# Solution key: nuclear charge and fine-structure constant from a Dirac polarisability

## Problem

A calculation for the ground state of an unnamed hydrogen-like ion gives the static dipole polarisability as a sum over two angular channels, $\alpha_d=(p_1+p_{-2})\,a_0^3$. The following values are made for the exercise, and their standard errors are independent.

| Channel | $10^6\,p_\kappa$ | Standard error |
|---|---|---|
| $\kappa=1$ ($p_{1/2}$) | 9.116 | 0.002 |
| $\kappa=-2$ ($p_{3/2}$) | 18.390 | 0.004 |

The nuclear charge number $Z$ and the fine-structure constant $\alpha$ used in the calculation are unknown.

(a) Derive $p_1$, $p_{-2}$ and $\alpha_d$ through order $(Z\alpha)^2$.

(b) Infer $Z$ and $\alpha$, treating both as continuous.

(c) Derive how the errors of the data carry through.

(d) Identify the ion and use the integer value of $Z$ to refine $\alpha$.

**Premises and conventions.** One electron obeys the Dirac equation in the field of a fixed point nucleus, with $Z\alpha<1$ and without radiative corrections. A static field $F$ along $z$ adds $eFr\cos\theta$ to the Hamiltonian. The polarisability is a volume, defined by the second-order shift $\Delta E=-\tfrac12(4\pi\varepsilon_0)\alpha_dF^2$. Lengths are in units of $a_0/Z$ and energies in units of $Z^2E_h$, where $a_0$ is the Bohr radius and $E_h$ the hartree. We abbreviate

$$x=(Z\alpha)^2,\qquad \gamma=\sqrt{1-x},\qquad s=1+\gamma,\qquad \eta=1-\gamma .$$

## (a) The forward model

**Radial equations.** Write a spinor as $r^{-1}(P\,\Omega_{\kappa m},\ i\sqrt{x}\,q\,\Omega_{-\kappa m})$, with $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}=-\Omega_{-\kappa m}$. The ground-state energy without the rest energy is $-1/s$. At this energy the radial Dirac equation is $L_\kappa(P,q)^T=0$, with the symmetric operator

$$L_\kappa=\begin{pmatrix}\dfrac1s-\dfrac1r & -\dfrac{d}{dr}+\dfrac{\kappa}{r}\\ \dfrac{d}{dr}+\dfrac{\kappa}{r} & -s-\dfrac{x}{r}\end{pmatrix}.$$

The ground state has $\kappa=-1$, $P_0\propto r^\gamma e^{-r}$ and $q_0=-P_0/s$. The normalisation $\int(P_0^2+xq_0^2)\,dr=1$ gives the moments

$$M_n=\int_0^\infty P_0^2\,r^n\,dr=\frac s2\,\frac{\Gamma(2\gamma+1+n)}{2^n\,\Gamma(2\gamma+1)} .\tag{1}$$

The perturbation conserves $m$, and its first-order shift vanishes by parity. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, it leads to $\kappa=1$ and $\kappa=-2$, with squared Clebsch–Gordan coefficients $1/3$ and $2/3$. The angular weights are therefore $w_1=1/9$ and $w_{-2}=2/9$. They hold for the lower components too, because $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\cos\theta$.

In each channel the first-order radial function $\mathbf y$ and the polarisability follow from

$$L_\kappa\mathbf y=\mathbf S,\qquad \mathbf S=r\begin{pmatrix}P_0\\ xq_0\end{pmatrix}=rP_0\begin{pmatrix}1\\-\eta\end{pmatrix},$$

$$p_\kappa=\frac{2w_\kappa R_\kappa}{Z^4},\qquad R_\kappa=\int_0^\infty\mathbf S\cdot\mathbf y\,dr .\tag{2}$$

Substituting $\mathbf y=P_0\,(f,g)^T$ gives

$$\begin{aligned}\ell_1&\equiv\Big(\frac1s-\frac1r\Big)f-g'+\Big(1+\frac{\kappa-\gamma}{r}\Big)g=r,\\ \ell_2&\equiv f'+\Big(\frac{\gamma+\kappa}{r}-1\Big)f-\Big(s+\frac xr\Big)g=-\eta r .\end{aligned}\tag{3}$$

**Channel $\kappa=1$.** Matching powers of $r$ in (3) yields the quadratics

$$f=\frac{x(2\gamma+1)}4+\frac{s\,r}2+\frac{\gamma r^2}2,\qquad g=\frac{s(2\gamma+1)}4+\frac r2-\frac{\gamma r^2}{2s}.$$

Then $f-\eta g=\gamma r+\gamma r^2/s$, so $R_1=\gamma(M_2+M_3/s)$. With (1) and (2),

$$Z^4p_1=\frac{\gamma(\gamma+1)(2\gamma+1)(4\gamma+5)}{36}=\frac32-\frac{47}{24}x+O(x^2).\tag{4}$$

**Channel $\kappa=-2$.** Because $L_\kappa$ is symmetric, the functional

$$J[\mathbf y]=\int_0^\infty\big(2\,\mathbf S\cdot\mathbf y-\mathbf y\cdot L_\kappa\mathbf y\big)\,dr$$

is stationary at the solution, where it equals $R_\kappa$. A trial function with an error of order $x$ thus gives $R_{-2}$ with an error of order $x^2$. Take the solution of (3) at $x=0$,

$$f=r+\frac{r^2}2,\qquad g=-\frac{r+r^2}4 .$$

To first order in $\eta=x/2+O(x^2)$, these functions give $\ell_1=r+\eta(f/4+g/r)$ and $\ell_2=\eta(g-f/r-2g/r)$. Hence

$$J=\int_0^\infty P_0^2\Big[rf-\eta\Big(2rg+\frac{f^2}4+g^2-\frac{2g^2}r\Big)\Big]dr+O(\eta^2).$$

The first term is $M_2+M_3/2=27/4-51\eta/4+O(\eta^2)$. The round bracket is averaged at $\gamma=1$, where $M_1,\dots,M_4$ are $3/2$, $3$, $15/2$ and $45/2$:

$$-\frac{21}4+\frac{129}{32}+\frac{81}{32}-\frac{15}8=-\frac9{16}.$$

Therefore $R_{-2}=27/4-195\eta/16+O(\eta^2)$, and

$$Z^4p_{-2}=3-\frac{65}{24}x+O(x^2).\tag{5}$$

**Sum.** Adding (4) and (5) gives

$$\boxed{\alpha_d=\frac92\,\frac{a_0^3}{Z^4}\Big[1-\frac{28}{27}(Z\alpha)^2+O\big((Z\alpha)^4\big)\Big]}\tag{6}$$

## (b) Inversion

Define the reduced data $d_1=2p_1/3$ and $d_2=p_{-2}/3$. The model to be inverted is (4) and (5) truncated after the linear term:

$$d_i=Z^{-4}(1-k_ix),\qquad k_1=\frac{47}{36},\qquad k_2=\frac{65}{72}.\tag{7}$$

These equations are linear in $Z^{-4}$ and $xZ^{-4}$. They have a unique solution because $k_1-k_2=29/72$ is not zero:

$$x=\frac{d_2-d_1}{k_1d_2-k_2d_1},\qquad Z=\Big(\frac{k_1-k_2}{k_1d_2-k_2d_1}\Big)^{1/4},\qquad \alpha=\frac{\sqrt x}{Z}.\tag{8}$$

The data give $d_1$ = 6.0773 × 10⁻⁶ and $d_2$ = 6.1300 × 10⁻⁶. From these, $x$ = 0.02093, $Z$ = 20.0016 and $1/\alpha$ = 138.3.

## (c) Propagation of errors

Let $e_i=\delta d_i/d_i$ be the relative errors of the data, treated to first order. The logarithmic differential of (7) is

$$e_i=-4\,\frac{\delta Z}Z-K_i\,\delta x,\qquad K_i=\frac{k_i}{1-k_ix},$$

with $K_1$ = 1.342 and $K_2$ = 0.920. Solving the two equations gives

$$\delta x=\frac{e_2-e_1}{K_1-K_2},\qquad \frac{\delta Z}Z=\frac{K_2e_1-K_1e_2}{4(K_1-K_2)} .\tag{9}$$

Inserting these in $\delta\alpha/\alpha=\delta x/(2x)-\delta Z/Z$ gives

$$\frac{\delta\alpha}\alpha=\frac{(2+K_1x)\,e_2-(2+K_2x)\,e_1}{4x\,(K_1-K_2)} .\tag{10}$$

The independent errors $e_1$ and $e_2$ have standard deviations $\sigma_1$ = 2.19 × 10⁻⁴ and $\sigma_2$ = 2.18 × 10⁻⁴. Their contributions add in quadrature:

$$\sigma_x=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{K_1-K_2},\qquad \frac{\sigma_Z}Z=\frac{\sqrt{K_2^2\sigma_1^2+K_1^2\sigma_2^2}}{4(K_1-K_2)},$$

$$\frac{\sigma_\alpha}\alpha=\frac{\sqrt{(2+K_2x)^2\sigma_1^2+(2+K_1x)^2\sigma_2^2}}{4x\,(K_1-K_2)} .$$

The relative error of $1/\alpha$ equals that of $\alpha$. Within model (7) the results are:

| Parameter | Value | Standard error |
|---|---|---|
| $Z$ | 20.0016 | 0.0042 |
| $x$ | 0.02093 | 0.00073 |
| $1/\alpha$ | 138.3 | 2.4 |

The relative error of $\alpha$ is 84 times that of $Z$. The cause is the factor $1/x$ in (10): $\alpha$ is read from the difference $d_2-d_1$, which vanishes in the nonrelativistic limit.

A common scale error, $e_1=e_2=e$, cancels in $x$. By (9) and (10) it changes $Z$ by the fraction $-e/4$ and $\alpha$ by the fraction $+e/4$.

Averaging the product of the two expressions in (9) gives the correlation coefficient of $x$ and $Z$,

$$\rho=-\frac{K_2\sigma_1^2+K_1\sigma_2^2}{\sqrt{(\sigma_1^2+\sigma_2^2)(K_2^2\sigma_1^2+K_1^2\sigma_2^2)}},$$

which equals -0.983. Most of the variance of $x$ is thus tied to that of $Z$.

Compared with the $\kappa=-2$ channel, the $\kappa=1$ channel gives a charge $Z=[(1-k_ix)/d_i]^{1/4}$ that falls only somewhat faster with $x$, as the figure shows for each datum held at its given value and shifted by one standard error either way. The central curves cross at $x$ = 0.02093 and $Z$ = 20.0016. Because both fall and meet at a shallow angle, the two error bands overlap in a long, narrow region along which a larger $x$ goes with a smaller $Z$.

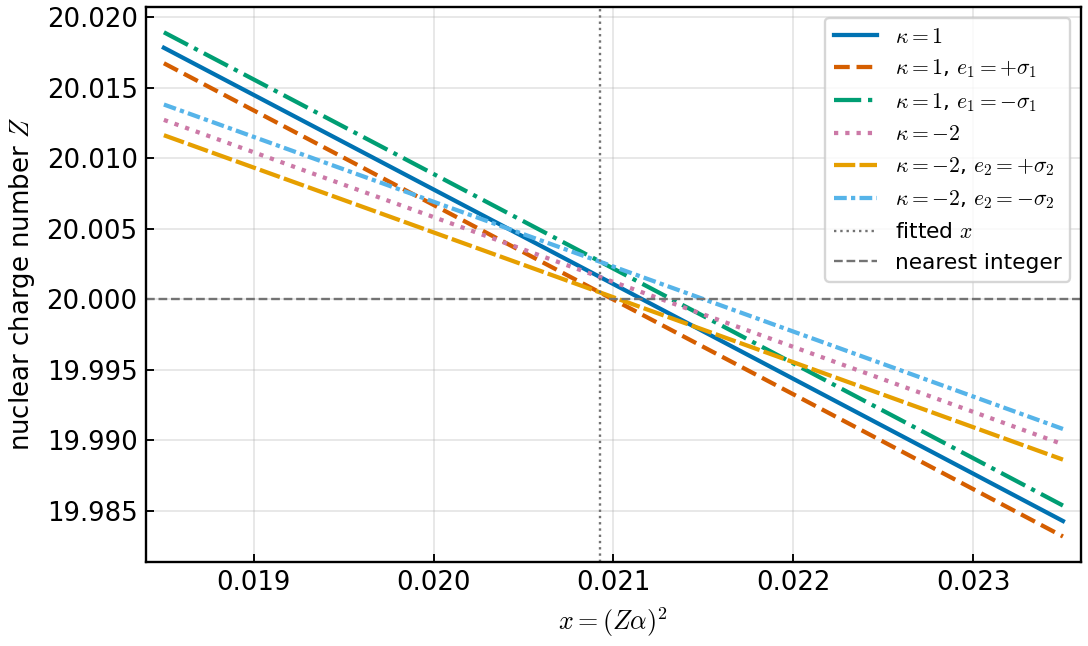

The effect of truncating the $\kappa=1$ channel follows from solving for $x$ again, with the closed form of (4) in the ratio $p_{-2}/p_1$. This gives $x$ = 0.02125, a shift of 0.44 standard errors.

## (d) The ion and the refined constant

The fitted $Z$ lies within one standard error of the integer 20. The ion is hydrogen-like calcium, $\mathrm{Ca}^{19+}$.

The summed datum $p=p_1+p_{-2}$ has $10^6p$ = 27.506 ± 0.0045. Setting $x=0$ in (6) would give $Z=[9/(2p)]^{1/4}$ = 20.1116, with the standard error $Z\sigma_p/(4p)$ = 0.0008. This is 136 standard errors from the nearest integer, so the data exclude the nonrelativistic formula.

With $Z$ fixed at its integer value, the truncated form of (6) gives

$$x=\frac{27}{28}\Big(1-\frac29Z^4p\Big),\qquad \sigma_x=\frac3{14}Z^4\sigma_p,\qquad \frac{\sigma_\alpha}\alpha=\frac{\sigma_x}{2x}.$$

The result is $x$ = 0.02122 ± 0.00015. Removing the free parameter $Z$ has reduced the error of $x$ by a factor of 4.8.

**Answer.** The ion is $\mathrm{Ca}^{19+}$, and $1/\alpha$ = 137.29 ± 0.50, within one standard error of the physical value 137.036. By (6), relativity lowers the polarisability of this ion by 2.2 % from its nonrelativistic value $9a_0^3/(2Z^4)$.